\section*{Valence slope of adsorption-energy scaling: NH against N on stepped transition metals}

\subsection*{Statement}

Let $E(\mathrm{AH}_x)$ be the energy of the surface with one adsorbed $\mathrm{AH}_x$, minus the energies of the clean surface and of fixed gas-phase references. Negative values mean binding relative to these references. For nitrogen the references are $\frac12\mathrm{N_2}$ and $\frac{x}{2}\mathrm{H_2}$, and zero-point energies are left out. Let $x_{\max}$ be the number of hydrogen atoms that saturates the central atom A, so that $x_{\max}=3$ for N. From metal to metal, at a fixed type of step site,
\begin{equation}
E(\mathrm{AH}_x)=g\,E(\mathrm{A})+\xi_x ,\qquad g=\frac{x_{\max}-x}{x_{\max}} ,
\label{eq:scaling}
\end{equation}
where $\xi_x$ does not depend on the metal. The premises are:
\begin{enumerate}
\item The adsorption energy is a metal-independent term $E^0_x$, fixed by the adsorbate and the site type, plus a term $E^d_x$ from coupling to the metal $d$ states.
\item $E^d_x$ is taken to second order in the coupling, for independent electrons and orthogonal orbitals.
\item The coupling strength, meaning the sum of squared matrix elements at each $d$ energy, is proportional to the unsaturated valence $x_{\max}-x$.
\item The adsorbate orbitals that couple are doubly occupied and lie at one common depth $b>0$ below the Fermi level, the same for A and $\mathrm{AH}_x$.
\end{enumerate}

A change of metal that shifts $E(\mathrm{N})$ by $\delta E(\mathrm{N})$ therefore gives
\begin{equation}
\delta E(\mathrm{NH}_x)=\frac{3-x}{3}\,\delta E(\mathrm{N}),\qquad
\delta\left[E(\mathrm{NH}_x)-E(\mathrm{N})\right]=-\frac{x}{3}\,\delta E(\mathrm{N}) .
\label{eq:response}
\end{equation}
The bracket is the energy of the step $\mathrm{N}^*+\frac{x}{2}\mathrm{H_2}\rightarrow\mathrm{NH}_x^*$, where the star marks an adsorbed species.

For a uniform $d$ band of width $\Gamma$ with empty fraction $\eta$, and a summed squared coupling $v^2$ per unsaturated valence, the $d$ term is
\begin{equation}
E^d_x=-(3-x)D,\qquad D=\frac{2v^2}{\Gamma}\ln\left(1+\frac{\eta\Gamma}{b}\right).
\label{eq:D}
\end{equation}

\subsection*{Question}

A model stepped metal has the assumed parameters $\eta=0.3$, $\Gamma=6$ eV, $b=6$ eV and $v=1.7$ eV. How do the adsorption energies respond to each of the following changes, made one at a time from this starting point?
\begin{enumerate}
\item[(a)] The metal is replaced by one with $\eta=0.4$; the adsorbates are N and NH.
\item[(b)] The metal is replaced by one whose $v$ is 0.9 times as large; the adsorbates are N and NH.
\item[(c)] The metal is replaced as in (a), but $\mathrm{NH_2}$ is compared with N.
\item[(d)] The metal stays and the site type changes. The metal-independent terms rise by an assumed 0.5 eV for N and an assumed 0.2 eV for NH, while $D$ keeps its value.
\end{enumerate}

\subsection*{Prediction by reasoning}

\textbf{(a)} More empty $d$ states give the filled adsorbate orbitals more states to mix with, so $D$ grows and both species bind more strongly. NH has two unsaturated valences against three for N, so it gains two thirds as much. The step from N to NH becomes less favourable by one third of the gain of N. The size follows from the slope
\begin{equation}
\frac{\partial D}{\partial\eta}=\frac{2v^2}{b+\eta\Gamma} ,
\label{eq:slope}
\end{equation}
which falls as $\eta$ rises. Its values at the two ends of the change bracket the gain of N between 0.206 eV and 0.222 eV.

\textbf{(b)} The coupling enters as $v^2$. The $d$ term thus loses 19 percent of its magnitude, and both species bind more weakly. NH loses two thirds as much energy as N, and the step from N to NH becomes more favourable.

\textbf{(c)} One unsaturated valence remains in $\mathrm{NH_2}$. It gains one third as much as N, which is half the gain of NH in (a). The step from N to $\mathrm{NH_2}$ becomes less favourable by two thirds of the gain of N.

\textbf{(d)} Equation (\ref{eq:response}) does not apply, because its derivation holds $\xi_x$ fixed. Both energies rise by their own metal-independent shifts. The scaling line keeps its slope and is displaced by $\delta\xi_1=\delta E^0_1-\frac23\,\delta E^0_0$.

\subsection*{Calculation}

Equation (\ref{eq:D}) gives $D=0.2527$ eV at the start, $0.3241$ eV after change (a) and $0.2047$ eV after change (b). For (a) and (b), $\delta E(\mathrm{N})=-3\,\delta D$, and equation (\ref{eq:response}) supplies the other entries. All energies in the table are in eV.

\begin{center}
\begin{tabular}{llccc}
\hline
Change & Hydride & $\delta E(\mathrm{N})$ & $\delta E(\mathrm{NH}_x)$ & $\delta[E(\mathrm{NH}_x)-E(\mathrm{N})]$ \\
\hline
(a) & NH & $-0.214$ & $-0.143$ & $0.0714$ \\
(b) & NH & $0.144$ & $0.0960$ & $-0.0480$ \\
(c) & $\mathrm{NH_2}$ & $-0.214$ & $-0.0714$ & $0.143$ \\
(d) & NH & $0.5$ & $0.2$ & $-0.300$ \\
\hline
\end{tabular}
\end{center}

The gain of N in (a) lies inside the predicted bracket. In (d), the slope applied to the shift of N would give $0.333$ eV for NH. The difference between the tabulated value and this one is the displacement of the line, $\delta\xi_1=-0.133$ eV. These numbers belong to the model metal.

The shifts of N, NH and $\mathrm{NH_2}$ fan out from zero at the starting value $\eta=0.3$ and keep the ratio 3:2:1 on both sides of it, with stronger binding towards larger $\eta$. They are plotted against the empty fraction of the new metal, with $\Gamma=6$ eV, $b=6$ eV, $v=1.7$ eV and the site type held fixed. The marked value $\eta=0.4$ gives the entries of the table for changes (a) and (c).

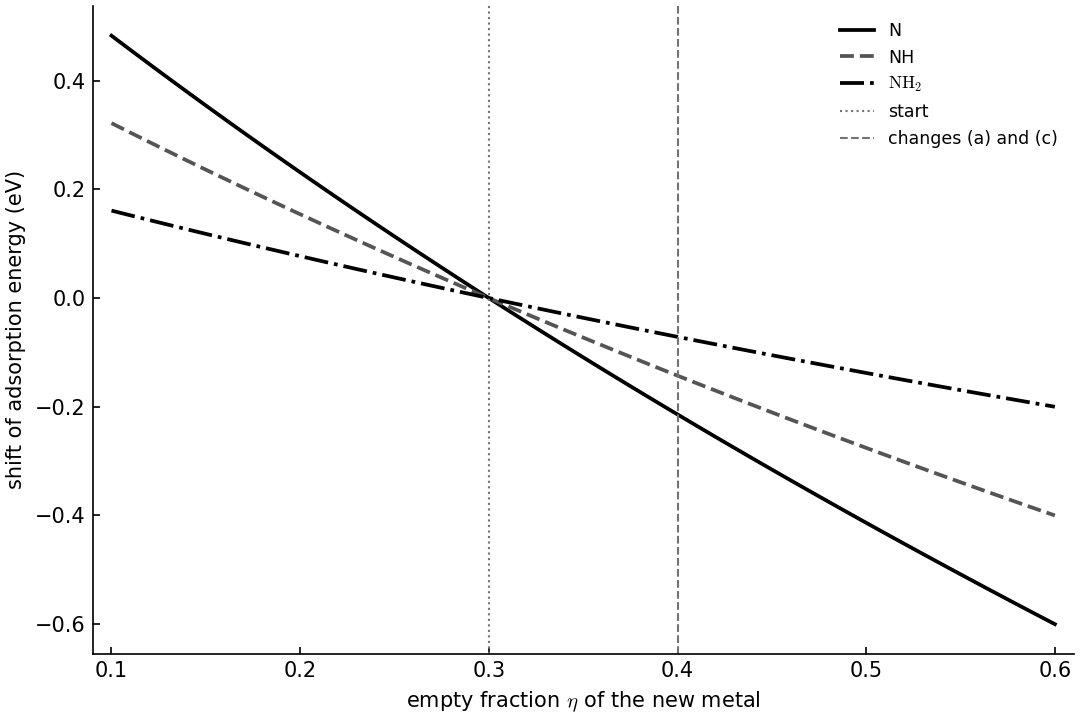

\subsection*{Proof}

\textbf{The $d$ term.} Put the Fermi level at zero energy. Before coupling, the ground state has all adsorbate orbitals $a$ at $-b$ doubly occupied, and the $d$ states $k$ filled up to the Fermi level. The coupling has matrix elements $V_{ak}$ between adsorbate and $d$ orbitals and no diagonal part, so its first-order energy is zero. In second order it can move an electron from $a$ to an empty $k$, at a cost $\varepsilon_k+b$. Transfer from a filled $d$ state into $a$ is blocked, because $a$ is full. With two spins,
\begin{equation}
E^d_x=-2\sum_a\ \sum_{k\ \mathrm{empty}}\frac{|V_{ak}|^2}{\varepsilon_k+b} .
\label{eq:second}
\end{equation}

\textbf{The valence factor.} Premise 3 reads
\begin{equation}
\sum_{a,k}|V_{ak}|^2\,\delta(\varepsilon-\varepsilon_k)=(x_{\max}-x)\,w(\varepsilon) ,
\label{eq:valence}
\end{equation}
where $w$ depends on the metal and the site type but not on $x$. Inserted in equation (\ref{eq:second}), it gives
\begin{equation}
E^d_x=-(x_{\max}-x)D,\qquad D=2\int_0^\infty\frac{w(\varepsilon)}{\varepsilon+b}\,d\varepsilon .
\label{eq:general}
\end{equation}

\textbf{Elimination of the metal.} The two adsorption energies are
\begin{equation}
E(\mathrm{A})=E^0_0-x_{\max}D,\qquad E(\mathrm{AH}_x)=E^0_x-(x_{\max}-x)D .
\label{eq:pair}
\end{equation}
The first gives $D=[E^0_0-E(\mathrm{A})]/x_{\max}$. Substitution in the second gives
\begin{equation}
E(\mathrm{AH}_x)=\frac{x_{\max}-x}{x_{\max}}\,E(\mathrm{A})+E^0_x-\frac{x_{\max}-x}{x_{\max}}\,E^0_0 .
\label{eq:final}
\end{equation}
This is equation (\ref{eq:scaling}) with $\xi_x=E^0_x-gE^0_0$. The metal enters through $D$, which has been eliminated, so $\xi_x$ is the same for all metals at the fixed site type. Taking differences between two metals with $x_{\max}=3$ gives equation (\ref{eq:response}).

\textbf{The uniform band.} Here $w=v^2/\Gamma$ inside the band, whose empty part runs from $0$ to $\eta\Gamma$. Hence
\begin{equation}
D=\frac{2v^2}{\Gamma}\int_0^{\eta\Gamma}\frac{d\varepsilon}{\varepsilon+b}
=\frac{2v^2}{\Gamma}\ln\left(1+\frac{\eta\Gamma}{b}\right),
\label{eq:uniform}
\end{equation}
which is equation (\ref{eq:D}). Its derivative with respect to $\eta$ at fixed $v$, $\Gamma$ and $b$ is equation (\ref{eq:slope}).